# Appendix A. The before-scattering estimator of steady-state averages

The steady-state average of a function $A(\mathbf k)$ of the electron wave vector is defined as its time average along one trajectory,

$$\langle A\rangle=\lim_{T\to\infty}\frac1T\int_0^T A(\mathbf k(t))\,dt. \tag{A1}$$

Under the following premises this average can be obtained from the states at which the free flights end.

## A.1 Premises and notation

1. **Free motion.** An electron of charge $-e$, with $e>0$, moves in one band $\varepsilon(\mathbf k)$ of a homogeneous crystal, with velocity $\mathbf v=\nabla\varepsilon/\hbar$. The electric field $\mathbf F$ is uniform and constant, so between collisions $\mathbf k$ changes at the constant rate $\mathbf a=-e\mathbf F/\hbar$. Gradients refer to $\mathbf k$, and integrals without limits extend over all wave vectors.

2. **Real collisions.** Electrons are independent, and collisions are instantaneous and have no memory. In a time $dt$ an electron at $\mathbf k$ is scattered into $d\mathbf k'$ with probability $S(\mathbf k,\mathbf k')\,d\mathbf k'\,dt$. The real collision rate is $\lambda(\mathbf k)=\int S(\mathbf k,\mathbf k')\,d\mathbf k'$.

3. **Null events.** The simulation may add events that leave $\mathbf k$ unchanged, at a rate $\lambda_0(\mathbf k)\ge0$. An *event* is a real collision or a null event, and a *flight* is the motion between consecutive events. The total rate $\nu=\lambda+\lambda_0$ is finite and piecewise continuous, and its time integral along every unending free path diverges. Two choices are of interest: $\nu=\lambda$, and $\nu=\Gamma$ with a constant $\Gamma\ge\lambda(\mathbf k)$ for all $\mathbf k$.

4. **Ergodicity.** Flight $n$ starts at $\mathbf q_n$, lasts a time $\tau_n$ and ends at $\mathbf k_n=\mathbf q_n+\mathbf a\tau_n$, the *before-scattering state*. The sequence of flights is stationary and ergodic. By Birkhoff's theorem, the mean of any integrable function of a flight over $N$ flights then tends to its expectation $\mathbb E$ with probability one. The expectations of the duration and of the integral of $|A|$ over a flight are finite.

5. **Positive rate.** The total rate $\nu$ is positive in all states that the electron visits.

Densities may contain delta functions, and derivatives of functions that are not smooth are taken in the sense of distributions.

## A.2 A single flight

Let $P(t|\mathbf q)$ be the probability that a flight starting at $\mathbf q$ lasts longer than $t$. A flight that has survived to $t$ ends in the next $dt$ with probability $\nu(\mathbf q+\mathbf at)\,dt$. Hence $\partial_tP=-\nu P$ with $P(0|\mathbf q)=1$, and

$$P(t|\mathbf q)=\exp\left[-\int_0^t\nu(\mathbf q+\mathbf as)\,ds\right]. \tag{A2}$$

The duration has the probability density $-\partial_tP=\nu P$. This density is normalised because $P\to0$ as $t\to\infty$, by premise 3.

The expected time integral of $A$ over the flight follows by exchanging the order of integration over the region $0<t<\tau$:

$$\begin{aligned}\mathbb E\left[\int_0^\tau A\,dt\,\Big|\,\mathbf q\right]&=\int_0^\infty d\tau\,\big[-\partial_\tau P(\tau|\mathbf q)\big]\int_0^\tau A(\mathbf q+\mathbf at)\,dt\\&=\int_0^\infty dt\,A(\mathbf q+\mathbf at)\int_t^\infty\big[-\partial_\tau P(\tau|\mathbf q)\big]\,d\tau\\&=\int_0^\infty A(\mathbf q+\mathbf at)\,P(t|\mathbf q)\,dt.\end{aligned} \tag{A3}$$

Fubini's theorem permits the exchange because of the integrability in premise 4. The expected value of a function $B$ at the end of the same flight is

$$\mathbb E\big[B(\mathbf q+\mathbf a\tau)\,\big|\,\mathbf q\big]=\int_0^\infty B(\mathbf q+\mathbf at)\,\nu(\mathbf q+\mathbf at)\,P(t|\mathbf q)\,dt. \tag{A4}$$

For $B=A/\nu$, which premise 5 allows, the right-hand sides of (A3) and (A4) coincide. Thus, for any starting state, the single value $A/\nu$ at the end of a flight has the same expectation as the integral of $A$ over the whole flight. Applied to $|A|$, this equality also shows that $A/\nu$ at the flight end is integrable.

## A.3 The stationary densities

Let $g(\mathbf q)$ be the stationary density of starting states. Average (A3) over $g$ and, at fixed $t$, substitute $\mathbf k=\mathbf q+\mathbf at$, a translation with unit Jacobian. The result is

$$\mathbb E\left[\int_0^\tau A\,dt\right]=\int A(\mathbf k)\,\rho(\mathbf k)\,d\mathbf k,\qquad \rho(\mathbf k)=\int_0^\infty g(\mathbf k-\mathbf at)\,P(t|\mathbf k-\mathbf at)\,dt. \tag{A5}$$

Here $\rho\,d\mathbf k$ is the mean time spent in $d\mathbf k$ per flight. Setting $A=1$ gives the mean duration, $\bar\tau=\int\rho\,d\mathbf k$.

Now evaluate (A1) at the times $T_N=\tau_1+\dots+\tau_N$. The integral is a sum over $N$ flights, and so is $T_N$. After both are divided by $N$, premise 4 gives

$$\langle A\rangle=\frac{\int A\rho\,d\mathbf k}{\bar\tau}=\int A f\,d\mathbf k,\qquad f=\frac{\rho}{\bar\tau}. \tag{A6}$$

Times between $T_N$ and $T_{N+1}$ give the same limit. For $A\ge0$ the integral lies between its values at these two times, whose ratio tends to one, and a general $A$ is the difference of two non-negative functions. The normalised density $f$ is therefore the steady-state distribution.

Averaging (A4) over $g$ with the same substitution gives $\mathbb E[B(\mathbf k_n)]=\int B\,\nu\rho\,d\mathbf k$. Since $B$ is arbitrary, the density of before-scattering states is $b=\nu\rho=\bar\tau\nu f$. Its normalisation requires $\bar\tau\langle\nu\rangle=1$, so that

$$b(\mathbf k)=\frac{\nu(\mathbf k)\,f(\mathbf k)}{\langle\nu\rangle},\qquad \bar\tau=\frac1{\langle\nu\rangle}. \tag{A7}$$

The flight ends sample the steady-state distribution weighted by the total event rate. Premise 5 was not needed for (A5)–(A7).

## A.4 Connection with the Boltzmann equation

Call the integrand of $\rho$ in (A5) $G(\mathbf k,t)$. Replacing $s$ by $t-s$ in (A2) gives

$$G(\mathbf k,t)=g(\mathbf k-\mathbf at)\exp\left[-\int_0^t\nu(\mathbf k-\mathbf as)\,ds\right].$$

The operator $\partial_t+\mathbf a\cdot\nabla$ annihilates the first factor. Acting on the integral in the exponent, $\partial_t$ gives $\nu(\mathbf k-\mathbf at)$ and $\mathbf a\cdot\nabla$ gives $\nu(\mathbf k)-\nu(\mathbf k-\mathbf at)$. Therefore

$$(\partial_t+\mathbf a\cdot\nabla)\,G=-\nu(\mathbf k)\,G.$$

Integrate this over $t$ from zero to infinity. At the lower limit $G=g$. At the upper limit $G$ vanishes, because it is non-negative and its integral over $\mathbf k$ is the probability that a flight outlasts $t$. Hence

$$\mathbf a\cdot\nabla\rho+\nu\rho=g. \tag{A8}$$

Each starting state arises from the preceding flight end. An event at $\mathbf k'$ leads to $\mathbf k$ with the probability density $[S(\mathbf k',\mathbf k)+\lambda_0(\mathbf k')\,\delta(\mathbf k-\mathbf k')]/\nu(\mathbf k')$. Averaging this over $b=\nu\rho$ gives

$$g(\mathbf k)=\int\rho(\mathbf k')\,S(\mathbf k',\mathbf k)\,d\mathbf k'+\lambda_0(\mathbf k)\,\rho(\mathbf k).$$

When this is inserted in (A8), the terms $\lambda_0\rho$ cancel. Division by $\bar\tau$ leaves

$$\mathbf a\cdot\nabla f=\int f(\mathbf k')\,S(\mathbf k',\mathbf k)\,d\mathbf k'-\lambda(\mathbf k)\,f(\mathbf k), \tag{A9}$$

the stationary, homogeneous Boltzmann equation. A null event changes neither $\mathbf k$ nor, by premise 2, the chance of a later real collision. The trajectory, its real collisions and $f$ thus have the same statistics for every choice of $\lambda_0$.

## A.5 The estimators

Premise 4 and the relation $b=\bar\tau\nu f$ give, as $N\to\infty$,

$$\frac1N\sum_{n=1}^N\frac{A(\mathbf k_n)}{\nu(\mathbf k_n)}\to\int\frac{A}{\nu}\,b\,d\mathbf k=\bar\tau\langle A\rangle,\qquad \frac1N\sum_{n=1}^N\frac1{\nu(\mathbf k_n)}\to\bar\tau. \tag{A10}$$

The cancellation of $\nu$ uses premise 5. The unknown $\bar\tau$ drops out of the quotient of the two sums. For $\nu=\lambda$ the result is

$$\boxed{\langle A\rangle=\lim_{N\to\infty}\frac{\sum_{n=1}^N A(\mathbf k_n)/\lambda(\mathbf k_n)}{\sum_{n=1}^N 1/\lambda(\mathbf k_n)}} \tag{A11}$$

where the sums run over the states just before real collisions. By Section A.4, these states may also be picked out of a simulation that contains null events.

For $\nu=\Gamma$ the weights are equal, (A7) reduces to $b=f$, and

$$\boxed{\langle A\rangle=\lim_{N\to\infty}\frac1N\sum_{n=1}^N A(\mathbf k_n)} \tag{A12}$$

where the sum runs over all flight ends, real and null. Both limits hold with probability one under premises 1–5. Three consequences follow from (A7).

**Omitted weights.** The plain mean over the states before real collisions tends to

$$\frac{\langle\lambda A\rangle}{\langle\lambda\rangle}=\langle A\rangle+\frac{\langle\lambda A\rangle-\langle\lambda\rangle\langle A\rangle}{\langle\lambda\rangle}. \tag{A13}$$

Its error is the covariance of $\lambda$ and $A$ divided by the mean rate, and it persists however long the run.

**Role of the null events.** At constant $\Gamma$, a flight ending at $\mathbf k$ ends in a real collision with probability $\lambda/\Gamma$. Real collisions therefore contribute $\lambda f/\Gamma$ to the density of flight ends and make up the fraction $w=\langle\lambda\rangle/\Gamma$ of all events. Null events contribute $(\Gamma-\lambda)f/\Gamma$, and the two parts add up to $f$.

**Vanishing real rate.** Suppose the electron spends a finite fraction of its time in states with $\lambda=0$, so that premise 5 fails for $\nu=\lambda$. The integrals in (A10) then cover just the region where $\lambda>0$, and the quotient in (A11) tends to the average of $A$ conditional on that region. Equation (A12) remains valid, since $\Gamma>0$.

## A.6 Illustration: drift velocity in a model of silicon

Consider conduction electrons in a field of 50 kV/cm. The model has one isotropic parabolic valley with an assumed effective mass $m$ of 0.3 electron masses. The real rate takes the assumed value $\lambda_1$ = 10 ps⁻¹ below a threshold energy $\varepsilon_c$ and the assumed value $\lambda_2$ = 50 ps⁻¹ above it. The threshold is set to the transverse optical phonon energy of silicon. The wave number $\sigma$ = 517 cm⁻¹ (compiled value, Ioffe Institute) gives $\varepsilon_c=2\pi\hbar c\sigma$ = 64.1 meV. Every real collision is assumed to return the electron to $\mathbf k=0$. All results below belong to this model.

The motion is confined to the line along $\mathbf a$, and $k$ and $v$ are counted positive in this direction, opposite to the field. The intervals between real collisions are independent and identically distributed, with finite moments, so the process is ergodic. Define

$$k_c=\frac{\sqrt{2\varepsilon_c m}}{\hbar},\qquad t_c=\frac{\hbar k_c}{eF},\qquad v_c=\frac{\hbar k_c}{m}.$$

The threshold is reached after $t_c$ = 93.5 fs, at the velocity $v_c$ = 2.74 × 10⁷ cm/s. With $t$ the time since the last real collision, put $x=t/t_c=k/k_c=v/v_c$. The scaled rate $p(x)=\lambda t_c$ equals $p_1$ = 0.935 for $x<1$ and $p_2$ = 4.68 for $x>1$. For $\nu=\lambda$, (A2) becomes

$$P(x)=\begin{cases}e^{-p_1x},&0\le x\le1,\\ e^{-p_1-p_2(x-1)},&x>1.\end{cases}$$

**Time average.** Since $g=\delta(k)$, (A5) and (A6) give $f\propto P$. The required integrals are

$$I_0=\int_0^\infty P\,dx=\frac{1-e^{-p_1}}{p_1}+\frac{e^{-p_1}}{p_2},$$

$$I_1=\int_0^\infty xP\,dx=\frac{1-(1+p_1)e^{-p_1}}{p_1^2}+e^{-p_1}\left(\frac1{p_2}+\frac1{p_2^2}\right).$$

Their values are $I_0$ = 0.7335 and $I_1$ = 0.3768. The mean time between real collisions is $t_cI_0$ = 68.6 fs, and the drift velocity is $v_d=\langle v\rangle=v_cI_1/I_0$ = 1.408 × 10⁷ cm/s.

**Real collisions.** The before-scattering states have the density $pP=-dP/dx$. The weight $1/p$ in (A11) turns this back into $P$ and yields $v_d$. Without the weight, integration by parts gives the mean velocity $v_c\int_0^\infty xpP\,dx=v_cI_0$, which exceeds $v_d$ by 42.8 %.

A finite sample of flight ends follows from solving $P(x_n)=r_n$ for numbers $r_n$ spread uniformly over $(0,1)$:

$$x_n=\begin{cases}-\dfrac{\ln r_n}{p_1},&r_n>e^{-p_1},\\ 1-\dfrac{\ln r_n+p_1}{p_2},&r_n\le e^{-p_1}.\end{cases}$$

The table uses the evenly spaced values $r_n=(n-\tfrac{1}{2})/N$ with $N$ = 250.

| Mean velocity | Expression | Sample (cm/s) | Limit $N\to\infty$ (cm/s) |
|---|---|---|---|
| Time average | $v_c\sum\tfrac{1}{2}x_n^2\big/\sum x_n$ | 1.406 × 10⁷ | 1.408 × 10⁷ |
| Weighted, (A11) | $v_c\sum[x_n/p(x_n)]\big/\sum[1/p(x_n)]$ | 1.409 × 10⁷ | 1.408 × 10⁷ |
| Unweighted, (A13) | $v_c\sum x_n/N$ | 2.010 × 10⁷ | 2.011 × 10⁷ |

**Constant total rate.** Choose $\Gamma$ = 60 ps⁻¹ and put $\gamma=\Gamma t_c$. Consider a flight end at $x$ that is preceded by $j$ null events since the last real collision. The $j+1$ flights contribute the factor $\gamma^{j+1}e^{-\gamma x}$, and each null event contributes its probability $1-p/\gamma$. Integration over the ordered positions of the null events supplies a factor $1/j!$. The expected number of flight ends per unit $x$ in one interval between real collisions is therefore

$$\gamma e^{-\gamma x}\sum_{j=0}^\infty\frac1{j!}\left[\int_0^x\big(\gamma-p(y)\big)\,dy\right]^j=\gamma P(x).$$

This is proportional to $f$, as (A7) requires. Each interval contains on average $\gamma I_0$ = 4.12 flights, so the fraction of real collisions is $w=1/(\gamma I_0)$ = 0.243. The null events have a density proportional to $(\gamma-p)P$ and the mean velocity

$$v_{\rm null}=v_c\,\frac{\gamma I_1-I_0}{\gamma I_0-1},$$

which is 1.215 × 10⁷ cm/s and lies below $v_d$. The plain mean (A12) over all flight ends combines the two classes:

$$w\,v_cI_0+(1-w)\,v_{\rm null}=\frac{v_c}{\gamma}+v_c\,\frac{\gamma I_1-I_0}{\gamma I_0}=v_c\,\frac{I_1}{I_0}.$$

It equals the drift velocity of the model, 1.408 × 10⁷ cm/s.

The unweighted mean over real collisions exceeds $v_d$ most at intermediate fields, where the electron spends comparable times below and above the threshold; at low fields it rarely reaches $\varepsilon_c$, the rate is effectively constant, and the error vanishes. The figure shows this mean and the means over the null events and over all flight ends, each divided by $v_d$, against the field at fixed $\lambda_1$ = 10 ps⁻¹, $\lambda_2$ = 50 ps⁻¹ and $\Gamma$ = 60 ps⁻¹. The null events err in the opposite direction, and the two classes together give $v_d$ at every field.

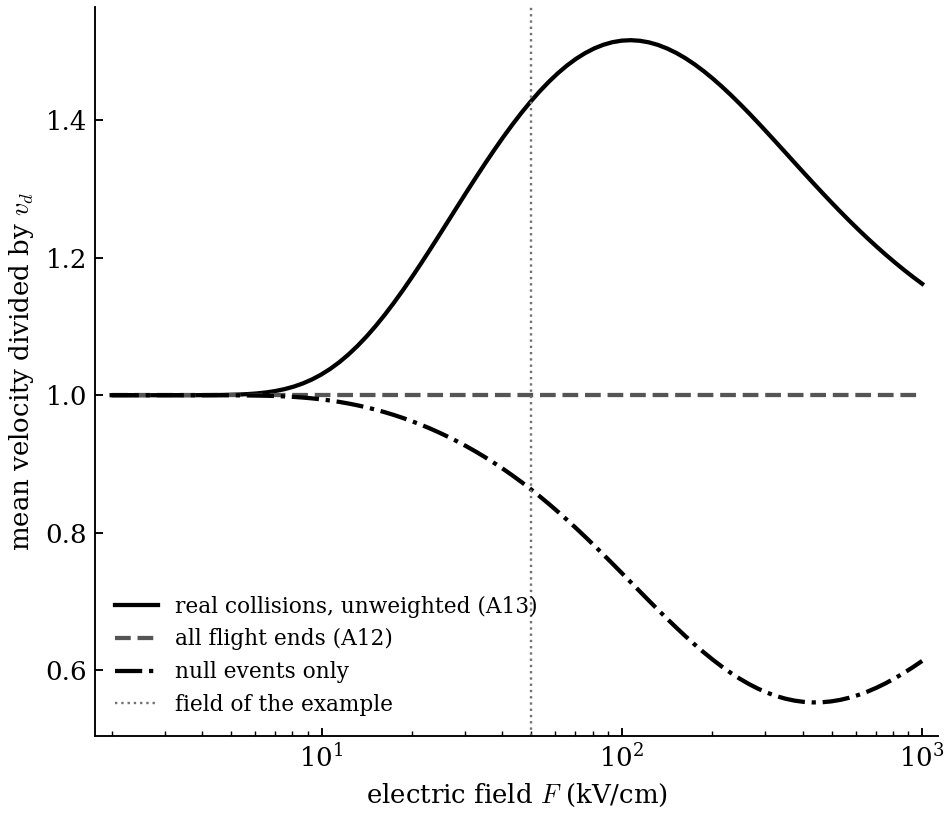

